Dear colleague,

Your thick Al–Cu sputter target faces a beam of 2 MeV protons, and you count the Cu Kα photons that leave it. How does the count respond if you raise the beam energy, move the detector, tilt the beam, or heat the target? In each case one condition changes, while the collected charge and all other settings stay fixed. I first argue for the sign and a bound on the size, then calculate.

**The yield**

Let $\theta_1$ be the angle between the beam and the inward surface normal, and $\theta_2$ the angle between the detector direction and the outward normal, both below 90°. The protons run straight and slow down continuously, with stopping power $S(E)=-dE/ds>0$ per unit path $s$. The target is flat, uniform and thicker than the protons can reach. Photons are emitted isotropically, each is made directly by a proton, and they are attenuated exponentially with linear coefficient $\mu$.

A proton makes $n\sigma_X\,ds$ photons of the line on a path element $ds$, where $n$ is the number of Cu atoms per volume and $\sigma_X$ is the production cross section of the line. The element lies at depth $s\cos\theta_1$, so the photon's way out has length $\kappa s$ with

$$\kappa=\frac{\cos\theta_1}{\cos\theta_2}.$$

A collected charge $Q$ means $N_p=Q/e$ protons. Let $G$ be the total detection factor: solid-angle fraction times transmission times detector efficiency. With $ds=-dE/S$, the expected count is

$$Y=N_pGn\int_0^{E_0}\frac{\sigma_X(E)}{S(E)}\,e^{-\mu\kappa R(E)}\,dE,\qquad R(E)=\int_E^{E_0}\frac{dE'}{S(E')}.$$

Here $R(E)$ is the path on which a proton slows from the beam energy $E_0$ to $E$.

**A model you can evaluate by hand**

Let $E_r$ = 2 MeV be a fixed reference energy, equal to your present beam energy. I assume the power laws

$$\sigma_X=\sigma_r\left(\frac{E}{E_r}\right)^a,\qquad S=S_r\left(\frac{E}{E_r}\right)^{-b},$$

with assumed exponents $a$ = 3.4 and $b$ = 0.7. The total path is then

$$L=R(0)=\frac{E_r}{(1+b)S_r}\left(\frac{E_0}{E_r}\right)^{1+b}.$$

Measure the path travelled by $v=R(E)/L=1-(E/E_0)^{1+b}$. The cross section along the path becomes $\sigma_X(E_0)(1-v)^{a/(1+b)}$, and the chosen exponents make $a/(1+b)=2$. Hence

$$Y=N_pGn\,\sigma_X(E_0)\,L\,F(\tau),\qquad \tau=\mu\kappa L,$$

$$F(\tau)=\int_0^1(1-v)^2e^{-\tau v}dv=\frac1\tau-\frac{2}{\tau^2}+\frac{2(1-e^{-\tau})}{\tau^3}.$$

Two properties of $F$ will do much of the reasoning.

- $F$ falls as $\tau$ grows, because the exponential falls at every $v>0$. Its value without attenuation is $F(0)=1/3$.
- $\tau F$ rises with $\tau$. Substituting $w=\tau v$ gives $\tau F=\int_0^\tau(1-w/\tau)^2e^{-w}dw$, where both the upper limit and the integrand grow.

Differentiating the closed form gives $\tau F'=1-(3+\tau)F$. The mean path at which a detected photon was created is therefore

$$\langle s\rangle=-L\frac{F'}{F}=L\left[1+\frac{3-1/F}{\tau}\right].$$

**Your starting point**

The beam enters along the normal, and the detector stands at $\theta_2$ = 45°. I assume $S_r$ = 30 keV/µm, $\mu$ = 130 cm⁻¹, $\sigma_r$ = 10⁻²³ cm² and $G$ = 10⁻⁴. With $n$ = 6 × 10²⁰ cm⁻³ and $Q$ = 10⁻⁶ C as the conditions of the exercise, the model gives:

- total proton path $L$ = 39.2 µm;
- attenuation parameter $\tau$ = 0.721;
- mean creation path $\langle s\rangle$ = 8.81 µm;
- expected count $Y$ = 4130.

Attenuation lets through a fraction $3F(\tau)$ = 0.843 of the photons that would otherwise be counted. The target is 5 mm thick, which exceeds the proton path in all the cases below.

**Change 1: raise the beam energy to 2.2 MeV**

*Reasoning.* A faster proton starts with a larger cross section and travels farther. But each energy below the old starting energy is now reached deeper in the target, so its photons are attenuated more. Which effect wins? Differentiate the yield with respect to $E_0$, which appears both in the upper limit and in $R$:

$$\frac{d\ln Y}{dE_0}=\frac{1}{S(E_0)}\left[\frac{N_pGn\,\sigma_X(E_0)}{Y}-\mu\kappa\right].$$

If $\sigma_X$ rises with energy, replacing it by its surface value overestimates the yield, so $Y<N_pGn\,\sigma_X(E_0)/(\mu\kappa)$. The bracket is positive: the count rises. This sign does not depend on the power laws.

For the size, let $\varepsilon$ be the ratio of new to old beam energy. The prefactor $\sigma_X(E_0)L$ grows as $\varepsilon^{a+1+b}$, and $F$ falls, so the yield ratio stays below $\varepsilon^{a+1+b}$. Writing the yield instead as $N_pGn\,\sigma_X(E_0)\,\tau F/(\mu\kappa)$, with $\tau F$ rising, shows that the ratio exceeds $\varepsilon^a$. The increase must therefore lie between 38.3 % and 62.6 %.

*Calculation.* The parameter $\tau$ grows by the factor $\varepsilon^{1+b}$ to 0.848, and

$$\frac{Y_{\rm new}}{Y}=\varepsilon^{a+1+b}\,\frac{F(\varepsilon^{1+b}\tau)}{F(\tau)}$$

equals 1.58. The count rises by 58.1 %. For small energy changes, the derivative above becomes

$$\frac{d\ln Y}{d\ln E_0}=(1+b)\left[\frac1{F(\tau)}-\tau\right],$$

which is 4.82 at your starting point. A beam-energy error of one percent thus changes the count by about 4.82 percent to first order.

**Change 2: move the detector to $\theta_2$ = 70°**

*Reasoning.* You keep the detector's distance and orientation towards the spot, so $G$ is unchanged. The protons notice nothing. The photons leave more obliquely, $\kappa$ grows, and the count falls.

Averaging over the creation paths of the photons detected at the start gives

$$\frac{Y_{\rm new}}{Y}=\left\langle e^{-\mu(\kappa_{\rm new}-\kappa)s}\right\rangle\ge e^{-\mu(\kappa_{\rm new}-\kappa)\langle s\rangle}.$$

The inequality is Jensen's, for the convex exponential. It needs only the mean path already found, and it limits the loss to at most 15.9 %.

*Calculation.* The geometric factor goes from 1.41 to 2.92, and $\tau$ becomes 1.49. The ratio $F(\tau_{\rm new})/F(\tau)$ is 0.849, a loss of 15.1 %.

**Change 3: tilt the beam to $\theta_1$ = 60°**

*Reasoning.* Move the beam direction, not the target, so that $\theta_2$ stays at 45°; the whole beam still strikes the flat face. In a layer thin enough to leave the proton energy and the attenuation unchanged, the longer oblique path would multiply the count by $1/\cos\theta_1$, here a factor of 2. In your thick target that factor is absent: each proton spends its energy along the same path length $L$, whatever its direction.

What changes is the depth. The path is laid closer to the surface, $\kappa$ falls, and the count rises. The rise cannot exceed what complete removal of attenuation would bring, so $Y_{\rm new}/Y<1/[3F(\tau)]$. Jensen's inequality, now with a smaller $\kappa$, supplies the lower bound. Together they place the increase between 8.43 % and 18.6 %.

*Calculation.* With $\kappa$ = 0.707 and $\tau$ = 0.360, the ratio is 1.09. The count rises by 8.67 %.

The geometric factor $\kappa$ is varied in the plot, which shows the count relative to your starting point for a beam energy of 2 MeV, $S_r$ = 30 keV/µm and $\mu$ = 130 cm⁻¹. The calculated curve touches Jensen's lower bound at the start and lies above it on both sides, so the bound serves for the moved detector as well as for the tilted beam. Towards small $\kappa$ the count approaches the limit without attenuation.

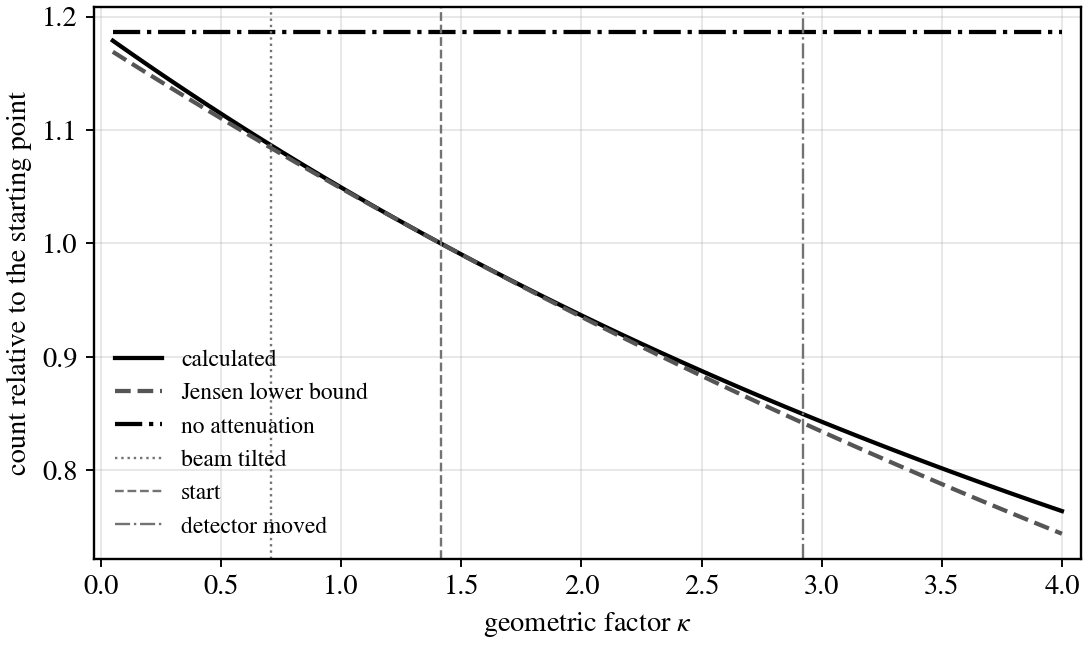

**Change 4: heat the target by 100 K**

*Reasoning.* Start at 293 K and let the solid expand freely and equally in all directions, without change of composition. Fewer Cu atoms then occupy each cubic centimetre. Does the count fall?

Take the stopping and the photon absorption per atom as unchanged, and hold $\sigma_X$ and $G$ fixed. If all atom densities are multiplied by a factor $g$, then

$$n\to gn,\qquad S\to gS,\qquad \mu\to g\mu,\qquad R\to R/g.$$

The ratio $n/S$ and the product $\mu R$ are unchanged, so the entire integrand is unchanged at every energy. The predicted response is zero. Like the sign in Change 1, this result does not need the power laws.

*Calculation.* I let the model alloy expand like fcc Al, with the compiled linear coefficient of 23.1 ppm/K at 293 K (Kaye and Laby Online, NPL), held constant over the interval. Then

$$g=(1+\alpha\,\Delta T)^{-3},$$

and the densities fall by 0.690 %. Correcting $n$ alone would predict a loss of that size. Correcting $S$ and $\mu$ as well restores the original count of 4130. The proton path does lengthen, from 39.2 µm to 39.5 µm, but it contains the same number of atoms per unit area.

**The four answers together**

| Change | Bound from reasoning | Calculated response of the count |
|---|---|---|
| Beam energy to 2.2 MeV | +38.3 % to +62.6 % | +58.1 % |
| Detector to 70° | loss of at most 15.9 % | −15.1 % |
| Beam tilt to 60° | +8.43 % to +18.6 % | +8.67 % |
| Heating by 100 K | 0 | 0 |

The nonzero percentages belong to the assumed model. They also tell you what a forgotten setting would do to a Cu concentration. At fixed $S$ and $\mu$, you infer $n$ by dividing the count by the calculated yield per unit $n$. If you move the detector to 70° but evaluate the data with the old angle, the inferred $n$ is therefore too low by 15.1 %. If you tilt the beam and keep the old angle in the evaluation, it is too high by 8.67 %.